\section*{Voltage swing under a pulsed ioniser}

\textbf{Conventions.} $V$ is the potential of a floating conductor relative to ground. The ioniser emits positive and negative ions in turn, each for half of the period $T$. The sign $s(t)$ is $+1$ in a positive half and $-1$ in a negative half. The peak voltage $V_p\ge 0$ is the largest $|V|$ in the periodic state, and the peak-to-peak swing is $2V_p$.

\textbf{Premises.} The conductor has a fixed capacitance $C$ to its grounded surroundings and no leakage path other than the air. Charge induced on it by the emitters and by the ion cloud is set to zero, so its charge is $Q=CV$. The ion current onto it is linear in $V$, with the same conductance $G>0$ in both halves, and vanishes at $V=sV_s$, with $V_s>0$. Switching is instantaneous.

\subsection*{Problem 1: equation of motion}
Find the differential equation for $V(t)$ and its time constant.

\textbf{Solution.} By the premises the current onto the conductor is $I=G(sV_s-V)$. Charge conservation gives $C\,dV/dt=I$. Division by $G$ yields
\begin{equation}
\tau\frac{dV}{dt}=s(t)V_s-V,\qquad \tau=\frac{C}{G}.
\label{eq:ode}
\end{equation}

\subsection*{Problem 2: one half-period}
A half with sign $s$ starts at voltage $V_0$, where $|V_0|\le V_s$. Find $V$ a time $t$ later, and locate the largest $|V|$ within the half.

\textbf{Solution.} With $s$ constant, $V-sV_s$ obeys $\tau\,d(V-sV_s)/dt=-(V-sV_s)$. Hence
\begin{equation}
V(t)=sV_s+(V_0-sV_s)\,e^{-t/\tau}.
\label{eq:half}
\end{equation}
This is monotonic in $t$, or constant if $V_0=sV_s$. The largest $|V|$ therefore occurs at an end of the half. Since $V(t)$ lies between $V_0$ and $sV_s$, the condition $|V|\le V_s$ carries over to the next half. Peaks need to be sought at the start and at the switching instants alone.

\subsection*{Problem 3: memory of the initial voltage}
Two runs have the same switching sequence but different initial voltages. How does their voltage difference $D$ evolve, and how does it yield $\tau$?

\textbf{Solution.} Subtract \eqref{eq:ode} for one run from \eqref{eq:ode} for the other. The drive $sV_s$ cancels, leaving $\tau\,dD/dt=-D$, so
\begin{equation}
D(t)=D(0)\,e^{-t/\tau},\qquad \tau=\frac{t}{\ln[D(0)/D(t)]}.
\label{eq:diff}
\end{equation}
The second form holds for $t>0$ and $D(0)\ne 0$. Neither form contains $V_s$ or $T$.

\subsection*{Problem 4: periodic peak voltage}
Find the periodic state and its peak voltage.

\textbf{Solution.} Let $q=e^{-T/(2\tau)}$, so $0<q<1$. Let $a$ be the voltage at the start of a positive half and $b$ the voltage at its end. Periodicity requires the following negative half to return $b$ to $a$. Equation \eqref{eq:half} gives
\begin{equation}
b=V_s(1-q)+qa,\qquad a=-V_s(1-q)+qb.
\label{eq:pair}
\end{equation}
Adding the two equations gives $(a+b)(1-q)=0$, hence $a=-b$. The first equation then becomes $b(1+q)=V_s(1-q)$. By Problem 2 the peak is at a switching instant, so $V_p=b$:
\begin{equation}
V_p=V_s\frac{1-q}{1+q}=V_s\tanh\!\left(\frac{T}{4\tau}\right).
\label{eq:peak}
\end{equation}
The last step multiplies numerator and denominator by $e^{T/(4\tau)}$. By \eqref{eq:diff} every other run under the same drive approaches this state, its deviation falling as $e^{-t/\tau}$.

\subsection*{Problem 5: longest period for a voltage limit}
The periodic state must satisfy $V_p\le V_L$, where $0<V_L<V_s$. Find the longest period. Then find a sufficient condition without a hyperbolic function.

\textbf{Solution.} The hyperbolic tangent increases with its argument, so \eqref{eq:peak} can be inverted:
\begin{equation}
T\le T_{\rm per}=4\tau\,\mathrm{artanh}\frac{V_L}{V_s}
=2\tau\ln\frac{V_s+V_L}{V_s-V_L}.
\label{eq:tper}
\end{equation}
For $x>0$ the slope of $\tanh x$ is $1-\tanh^2x<1$, and $\tanh 0=0$, so $\tanh x<x$. Therefore
\begin{equation}
V_p<\frac{V_sT}{4\tau},
\label{eq:bound}
\end{equation}
and $T\le 4\tau V_L/V_s$ is sufficient.

\subsection*{Problem 6: start from a neutral conductor}
The conductor has $V=0$ when a full positive half begins. Find the voltage at each switching instant $t=nT/2$, with $n=1,2,\dots$, and the period that keeps the whole run within $V_L$.

\textbf{Solution.} Write $V(nT/2)=(-1)^{n-1}a_n$ with $a_0=0$. Equation \eqref{eq:half} becomes
\begin{equation}
a_{n+1}=V_s(1-q)-q\,a_n .
\label{eq:rec}
\end{equation}
Its fixed point is $V_p$, and the deviation $a_n-V_p$ is multiplied by $-q$ at each step. It starts at $-V_p$, so
\begin{equation}
a_n=V_p\left[1-(-q)^n\right].
\label{eq:an}
\end{equation}
Odd-numbered peaks exceed $V_p$ and even-numbered ones stay below it. The largest is the first,
\begin{equation}
a_1=V_p(1+q)=V_s(1-q).
\label{eq:first}
\end{equation}
The condition $a_1\le V_L$ gives
\begin{equation}
T\le T_{\rm start}=2\tau\ln\frac{V_s}{V_s-V_L}.
\label{eq:tstart}
\end{equation}
Comparison with \eqref{eq:tper} shows $T_{\rm start}<T_{\rm per}$: a period that is safe in the periodic state can break the limit at the start.

\subsection*{Problem 7: a shortened first pulse}
Choose the length $t_0$ of the first positive pulse so that a neutral conductor enters the periodic state at the first switching.

\textbf{Solution.} The pulse must end at $V=V_p$. From \eqref{eq:half} with $V_0=0$, and from \eqref{eq:peak},
\begin{equation}
e^{-t_0/\tau}=1-\frac{V_p}{V_s}=\frac{2q}{1+q},
\end{equation}
so that
\begin{equation}
t_0=\tau\ln\frac{1+e^{T/(2\tau)}}{2}.
\label{eq:t0}
\end{equation}
The arithmetic mean of $1$ and $e^{T/(2\tau)}$ exceeds their geometric mean $e^{T/(4\tau)}$ and is less than the larger of the two. Hence $T/4<t_0<T/2$. Full halves follow, beginning with a negative one. The voltage then alternates between $V_p$ and $-V_p$, and $|V|\le V_p$ throughout.

If the conductor starts at a residual voltage $V_r$ instead of zero, \eqref{eq:diff} adds $V_re^{-t/\tau}$ to this run. Thus $|V|\le V_p+|V_r|$, and
\begin{equation}
|V_r|\le V_L-V_p
\label{eq:res}
\end{equation}
is sufficient to respect the limit.

\subsection*{Problem 8: magnetoresistive read head}
In a model read head, the sensor film and its leads form one floating conductor. Its specified limit is $|V|\le V_L=5$ V relative to ground. The ioniser has period $T=0.5$ s and an assumed $V_s=100$ V. A dummy conductor, assumed to have the same $\tau$ as the head, is run twice with the same switching sequence, starting at 100 V and at zero. After 8 s the two voltages differ by 10 V. Is the head safe in the periodic state and during a neutral start? Specify a safe start at the same period.

\textbf{Solution.} \emph{Time constant.} Equation \eqref{eq:diff} gives
\begin{equation}
\tau=\frac{8\ \mathrm{s}}{\ln(100/10)}=3.47\ \mathrm{s}.
\end{equation}

\emph{Periodic state.} Equation \eqref{eq:peak} gives
\begin{equation}
V_p=V_s\tanh\!\left(\frac{T}{4\tau}\right)=3.60\ \mathrm{V},
\end{equation}
a peak-to-peak swing of 7.19 V. The peak lies below $V_L$, so the periodic state is safe. The longest period for this state is $T_{\rm per}=0.695$ s.

\emph{Neutral start with a full half.} Equation \eqref{eq:first} gives a first peak of 6.94 V, which breaks the limit. By \eqref{eq:an} the odd-numbered peaks lie on the envelope $V_p(1+e^{-t/\tau})$. This envelope falls to $V_L$ at
\begin{equation}
t=\tau\ln\frac{V_p}{V_L-V_p}=3.27\ \mathrm{s},
\end{equation}
and every odd-numbered peak before that time is too high. Curing this through the period alone would require $T\le T_{\rm start}=0.356$ s.

Compared with the periodic peak $V_p$, the first peak of a neutral start reaches the limit $V_L$ at a shorter period. Both are plotted against $T$ for a full first half, with $\tau=3.47$ s and $V_s=100$ V held fixed. The model ioniser's period of 0.5 s lies between the two crossings, $T_{\rm start}$ and $T_{\rm per}$, where only the periodic state respects the limit.

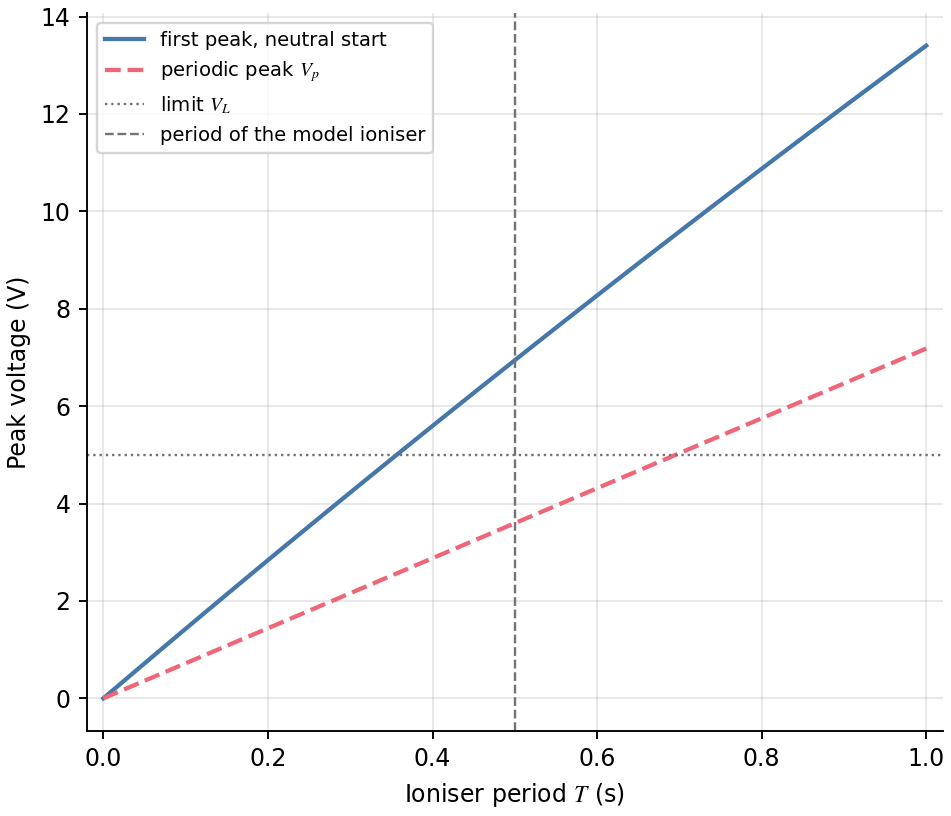

\emph{Safe start at the given period.} Equation \eqref{eq:t0} gives a first pulse of
\begin{equation}
t_0=0.127\ \mathrm{s}
\end{equation}
in place of the full half of 0.250 s. A neutral head then stays within $V_p$ from the beginning. By \eqref{eq:res}, a residual head voltage of magnitude up to 1.40 V is also allowed. These values belong to the model head with the assumed $V_s$ and the assumed equality of the two time constants.